\paragraph{At the reaction scheme: the premises.}
Copper is deposited in two one-electron steps through an adsorbed intermediate,
\begin{equation}
\mathrm{Cu(II)}+\ast+e^-\longrightarrow\mathrm{Cu(I)_{ads}},\qquad
\mathrm{Cu(I)_{ads}}+e^-\longrightarrow\mathrm{Cu}+\ast ,
\label{eq:scheme}
\end{equation}
where $\ast$ is a free surface site. The results below hold for small signals under five premises.
\begin{enumerate}
\item The electrode is uniform and has a constant density $G$ of sites, in moles per area. Cu(I) occupies a fraction $\theta$ of them, and the second step gives its site back.
\item The overpotential is high, in the sense that both reverse rates are set to zero. No other reaction makes or removes Cu(I) or carries current.
\item The Cu(II) concentration at the surface is constant and is absorbed into the first rate constant.
\item Each rate constant obeys a Tafel law with a constant transfer coefficient $\alpha_i>0$ and does not depend on $\theta$.
\item A constant double-layer capacitance $C>0$ per area lies in parallel with the reaction, and an ohmic resistance $R_s$ lies in series with both.
\end{enumerate}
The molar rates per area of the two steps are then
\begin{equation}
r_1=k_1(1-\theta),\qquad r_2=k_2\theta,\qquad
k_i=k_i^0e^{b_i\eta},\qquad b_i=\frac{\alpha_iF}{RT}.
\label{eq:rates}
\end{equation}
Here $F$ is the Faraday constant, $R$ the gas constant and $T$ the temperature. The $k_i$ have the unit of a rate per area, and the Tafel coefficients $b_i$ that of an inverse voltage.

\paragraph{At the signs: what ``inductive'' means.}
The overpotential $\eta=E_{\mathrm{eq}}-E$ is the amount by which the interfacial potential $E$ lies below its equilibrium value, and the current density $j$ is counted positive when cathodic. Both signs are opposite to those of the anodic convention, so the admittance $Y=\delta j/\delta\eta$ is the same in either. Small signals vary as $e^{i\omega t}$ with $\omega>0$. A response is called inductive when its impedance has a positive imaginary part, as $i\omega L$ has. Since $\operatorname{Im}(1/Y)=-\operatorname{Im}Y/|Y|^2$, this is the same as $\operatorname{Im}Y<0$.

\paragraph{At the balances: a difference and a sum.}
The first step of \eqref{eq:scheme} makes the intermediate and the second removes it, while each transfers one electron. The coverage therefore follows the difference of the rates, and the faradaic current their sum:
\begin{equation}
G\frac{d\theta}{dt}=r_1-r_2,\qquad j=F(r_1+r_2).
\label{eq:balance}
\end{equation}
In the steady state $r_1=r_2=r$. Solving $k_1(1-\theta)=k_2\theta$ gives
\begin{equation}
\bar\theta=\frac{k_1}{k_1+k_2},\qquad
r=\frac{k_1k_2}{k_1+k_2},\qquad \bar j=2Fr .
\label{eq:steady}
\end{equation}
At fixed $\eta$ the coverage balance reads $G\,d\theta/dt=-(k_1+k_2)(\theta-\bar\theta)$. A displacement of the coverage thus decays with the time constant
\begin{equation}
\tau=\frac{G}{k_1+k_2}>0 ,
\label{eq:tau}
\end{equation}
so the steady state is stable and can serve as the point of expansion.

\paragraph{At the linearisation: two terms for each rate.}
A change $\delta\eta$ alters $k_i$ by $b_ik_i\,\delta\eta$, and a change $\delta\theta$ alters the numbers of free and occupied sites. From here on the $k_i$ are taken at the steady overpotential. With $k_1(1-\bar\theta)=k_2\bar\theta=r$, the first-order changes of \eqref{eq:rates} are
\begin{equation}
\delta r_1=rb_1\,\delta\eta-k_1\,\delta\theta,\qquad
\delta r_2=rb_2\,\delta\eta+k_2\,\delta\theta .
\label{eq:linear}
\end{equation}
Their difference and their sum, inserted in \eqref{eq:balance}, give
\begin{equation}
G\frac{d\,\delta\theta}{dt}+(k_1+k_2)\,\delta\theta=r(b_1-b_2)\,\delta\eta ,
\label{eq:dtheta}
\end{equation}
\begin{equation}
\delta j=Fr(b_1+b_2)\,\delta\eta+F(k_2-k_1)\,\delta\theta .
\label{eq:dj}
\end{equation}
The difference $b_1-b_2$ decides which way the coverage moves when the overpotential rises. The difference $k_2-k_1$ decides what that move does to the current, since covering a site takes it from the first step and hands it to the second.

\paragraph{At the admittance: eliminating the coverage.}
For a harmonic signal $d/dt$ becomes $i\omega$, and \eqref{eq:dtheta} yields $\delta\theta=r(b_1-b_2)\,\delta\eta/(k_1+k_2+i\omega G)$. Substitution in \eqref{eq:dj} gives the faradaic admittance per area,
\begin{equation}
Y=Fr\left[b_1+b_2+\frac{(k_2-k_1)(b_1-b_2)}{k_1+k_2+i\omega G}\right].
\label{eq:Y}
\end{equation}
Dividing the numerator and denominator of the fraction by $k_1+k_2$ puts this in the form
\begin{equation}
Y=A+\frac{B}{1+i\omega\tau},\qquad
A=Fr(b_1+b_2),\qquad
B=Fr\,\frac{(k_2-k_1)(b_1-b_2)}{k_1+k_2}.
\label{eq:AB}
\end{equation}

\paragraph{At the criterion: one sign for all frequencies.}
The imaginary part of \eqref{eq:AB} is
\begin{equation}
\operatorname{Im}Y=-\frac{B\,\omega\tau}{1+\omega^2\tau^2}.
\label{eq:imY}
\end{equation}
It is negative if and only if $B>0$. Because $Fr$ and $k_1+k_2$ are positive, the faradaic admittance is inductive if and only if
\begin{equation}
\boxed{(k_2-k_1)(b_1-b_2)>0 .}
\label{eq:criterion}
\end{equation}
In words, the step with the smaller rate constant must have the larger Tafel coefficient. A negative product makes $Y$ capacitive. A zero product makes it real, either because the coverage does not move ($b_1=b_2$) or because its motion leaves the current unchanged ($k_1=k_2$).

\paragraph{At the inductance: a current that lags.}
Let $\eta$ rise by a small constant $\delta\eta$ at $t=0$. The solution of \eqref{eq:dtheta} that starts from $\delta\theta=0$ is $\delta\theta=r(b_1-b_2)(1-e^{-t/\tau})\,\delta\eta/(k_1+k_2)$, and \eqref{eq:dj} becomes
\begin{equation}
\delta j(t)=\left[A+B\left(1-e^{-t/\tau}\right)\right]\delta\eta .
\label{eq:step}
\end{equation}
For $B>0$ the faradaic current jumps and then goes on rising. The circuit with this response follows from rewriting \eqref{eq:AB} as
\begin{equation}
Y=\frac{1}{R_t}+\frac{1}{R_0+i\omega L},\qquad
R_t=\frac1A,\qquad R_0=\frac1B,\qquad L=\frac{\tau}{B}.
\label{eq:circuit}
\end{equation}
The charge-transfer resistance $R_t$ describes the response at frozen coverage. The elements $R_0$ and $L$ of the parallel branch are positive when \eqref{eq:criterion} holds.

\paragraph{At zero frequency: the slope of the polarisation curve.}
Over the common denominator $k_1+k_2$, the terms $b_1k_1$ and $b_2k_2$ cancel in $A+B$. The polarisation resistance $R_p=1/Y(0)$ is therefore given by
\begin{equation}
\frac{1}{R_p}=A+B=2Fr\,\frac{b_1k_2+b_2k_1}{k_1+k_2}>0 .
\label{eq:Rp}
\end{equation}
Differentiating $1/r=1/k_1+1/k_2$ gives $dr/d\eta=r^2(b_1/k_1+b_2/k_2)$, so \eqref{eq:Rp} equals the steady slope $d\bar j/d\eta$.

\paragraph{At the word ``loop'': shape and size.}
The inverse of \eqref{eq:AB} is $Z_F=(1+i\omega\tau)/(A+B+i\omega\tau A)$, or
\begin{equation}
Z_F=R_t+\frac{R_p-R_t}{1+i\omega\tau_z},\qquad
\tau_z=\tau\,\frac{R_p}{R_t}.
\label{eq:ZF}
\end{equation}
Subtracting $(R_t+R_p)/2$ leaves $\tfrac12(R_p-R_t)(1-i\omega\tau_z)/(1+i\omega\tau_z)$, whose modulus is constant. Hence $Z_F$ traces a semicircle from $R_t$ at infinite frequency to $R_p$ at zero frequency, with its apex at $\omega=1/\tau_z$. For $B>0$ we have $R_p<R_t$, and the semicircle lies on the side $\operatorname{Im}Z_F>0$. Since $|k_2-k_1|<k_1+k_2$ and $|b_1-b_2|<b_1+b_2$, we also have $|B|<A$. Thus $R_p>R_t/2$, and the diameter of the inductive loop is less than $R_t/2$.

\paragraph{At ``comparable rate constants'': which side of the crossing.}
Let $\Delta b=b_1-b_2\neq0$. The two Tafel lines cross at $\eta_*=\ln(k_2^0/k_1^0)/\Delta b$, and $k_1/k_2=e^{\Delta b(\eta-\eta_*)}$. It follows that $(k_2-k_1)/(k_1+k_2)=\tanh[\Delta b(\eta_*-\eta)/2]$. The hyperbolic tangent is odd, so its product with $\Delta b$ does not depend on the sign of $\Delta b$:
\begin{equation}
B=Fr\,|\Delta b|\,s,\qquad
s=\tanh\frac{|\Delta b|(\eta_*-\eta)}{2}.
\label{eq:s}
\end{equation}
Whichever step has the larger Tafel coefficient, $Y$ is inductive for $\eta<\eta_*$ and capacitive for $\eta>\eta_*$, within the range of $\eta$ in which the premises hold.

\paragraph{At the double layer: a stricter condition for the whole electrode.}
By the fifth premise the total impedance is $Z=R_s+1/(Y+i\omega C)$. As $R_s$ is real, $\operatorname{Im}Z>0$ is equivalent to a negative value of
\begin{equation}
\operatorname{Im}(Y+i\omega C)=\omega\left[C-\frac{B\tau}{1+\omega^2\tau^2}\right].
\label{eq:imtot}
\end{equation}
For $B\le0$ the bracket is positive. For $B>0$ it increases with $\omega$, starting from $C-B\tau$. So $Z$ has an inductive range if and only if
\begin{equation}
B\tau>C,\qquad\text{the range being}\qquad
\omega<\omega_0=\frac1\tau\sqrt{\frac{B\tau}{C}-1}.
\label{eq:total}
\end{equation}
At $\omega_0$ the relation $B/(1+\omega_0^2\tau^2)=C/\tau$ holds, and $Z$ crosses the real axis at $R_s+1/(A+C/\tau)$. For the whole electrode, \eqref{eq:criterion} is thus necessary but not sufficient.

From \eqref{eq:steady} and \eqref{eq:tau}, $r\tau=Gk_1k_2/(k_1+k_2)^2=G(1-s^2)/4$. With \eqref{eq:s} this gives
\begin{equation}
B\tau=\tfrac14FG\,|\Delta b|\,s(1-s^2)\le
C_{\max}=\frac{FG\,|\Delta b|}{6\sqrt3},
\label{eq:Cmax}
\end{equation}
the maximum lying where $1-3s^2=0$ with $s>0$. If $C<C_{\max}$, the equation $B\tau=C$ has two roots between $s=0$ and $s=1$, and \eqref{eq:total} is met between them. The smaller root $s_1$ places the upper edge of this window a distance $(2/|\Delta b|)\operatorname{artanh}s_1$ below $\eta_*$.

\paragraph{At the numbers: a model copper bath.}
Take $T=298$ K and the following assumed parameters, so that the results are those of the model. The transfer coefficients are $\alpha_1=0.5$ and $\alpha_2=0.2$, the site density is $G=0.025$ mmol\,m$^{-2}$, and $C=0.3$ F\,m$^{-2}$. The rate constants cross at $\eta_*=300$ mV with the common value $k_*=1$ mmol\,m$^{-2}$\,s$^{-1}$, so that $k_i=k_*e^{b_i(\eta-\eta_*)}$. Then $b_1=19.5$ V$^{-1}$, $b_2=7.79$ V$^{-1}$ and $C_{\max}=2.71$ F\,m$^{-2}$, which exceeds $C$. Three overpotentials around the crossing give:

\begin{center}
\begin{tabular}{lccc}
\hline
$\eta$ (mV) & 240 & 295 & 360 \\
\hline
$k_1/k_2$ & 0.496 & 0.943 & 2.02 \\
$\bar\theta$ & 0.332 & 0.485 & 0.668 \\
$\bar j$ (mA\,cm$^{-2}$) & 4.01 & 9.01 & 20.6 \\
$\tau$ (ms) & 26.7 & 13.4 & 5.20 \\
$R_t$ ($\Omega$\,cm$^2$) & 18.3 & 8.14 & 3.56 \\
$R_p$ ($\Omega$\,cm$^2$) & 16.0 & 8.04 & 4.17 \\
$B\tau$ (F\,m$^{-2}$) & $2.10$ & $0.206$ & $-2.10$ \\
\hline
\end{tabular}
\end{center}

At 240 mV both \eqref{eq:criterion} and \eqref{eq:total} hold. The inductive branch has $R_0=127$ $\Omega$\,cm$^2$ and $L=3.38$ H\,cm$^2$. The faradaic loop has a diameter of 2.31 $\Omega$\,cm$^2$ and its apex at $1/(2\pi\tau_z)=6.83$ Hz. The total impedance crosses the real axis at $Z-R_s=17.9$ $\Omega$\,cm$^2$ and is inductive below $\omega_0/2\pi=14.6$ Hz.

The window of \eqref{eq:total} closes 7.31 mV below $\eta_*$. At 295 mV, between that edge and the crossing, $0<B\tau<C$: the faradaic admittance is still inductive, but the total impedance is capacitive at every frequency. At 360 mV we have $k_1>k_2$ together with $b_1>b_2$, so the product in \eqref{eq:criterion} is negative, $R_p$ exceeds $R_t$, and the faradaic semicircle is itself capacitive.

At which overpotentials does the inductive response survive the double layer? The plot shows $B\tau$ against $\eta$ for the model bath, with the parameters above held fixed: the faradaic admittance is inductive where the curve lies above zero, but the whole electrode has an inductive range only where it lies above $C=0.3$ F\,m$^{-2}$. The curve reaches $C_{\max}=2.71$ F\,m$^{-2}$ at 187 mV, falls through $C$ at 293 mV and changes sign at $\eta_*=300$ mV, so in the range shown the double layer hides the inductive response only in the narrow interval between the last two values.

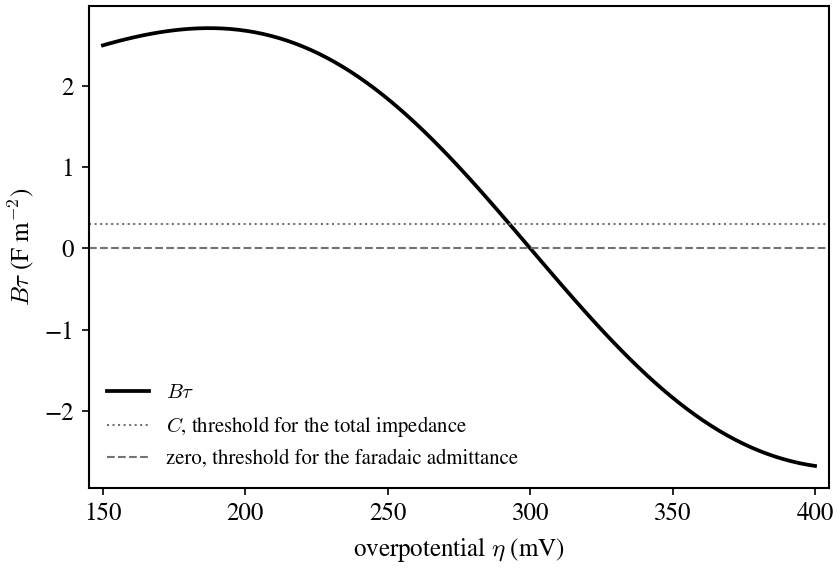

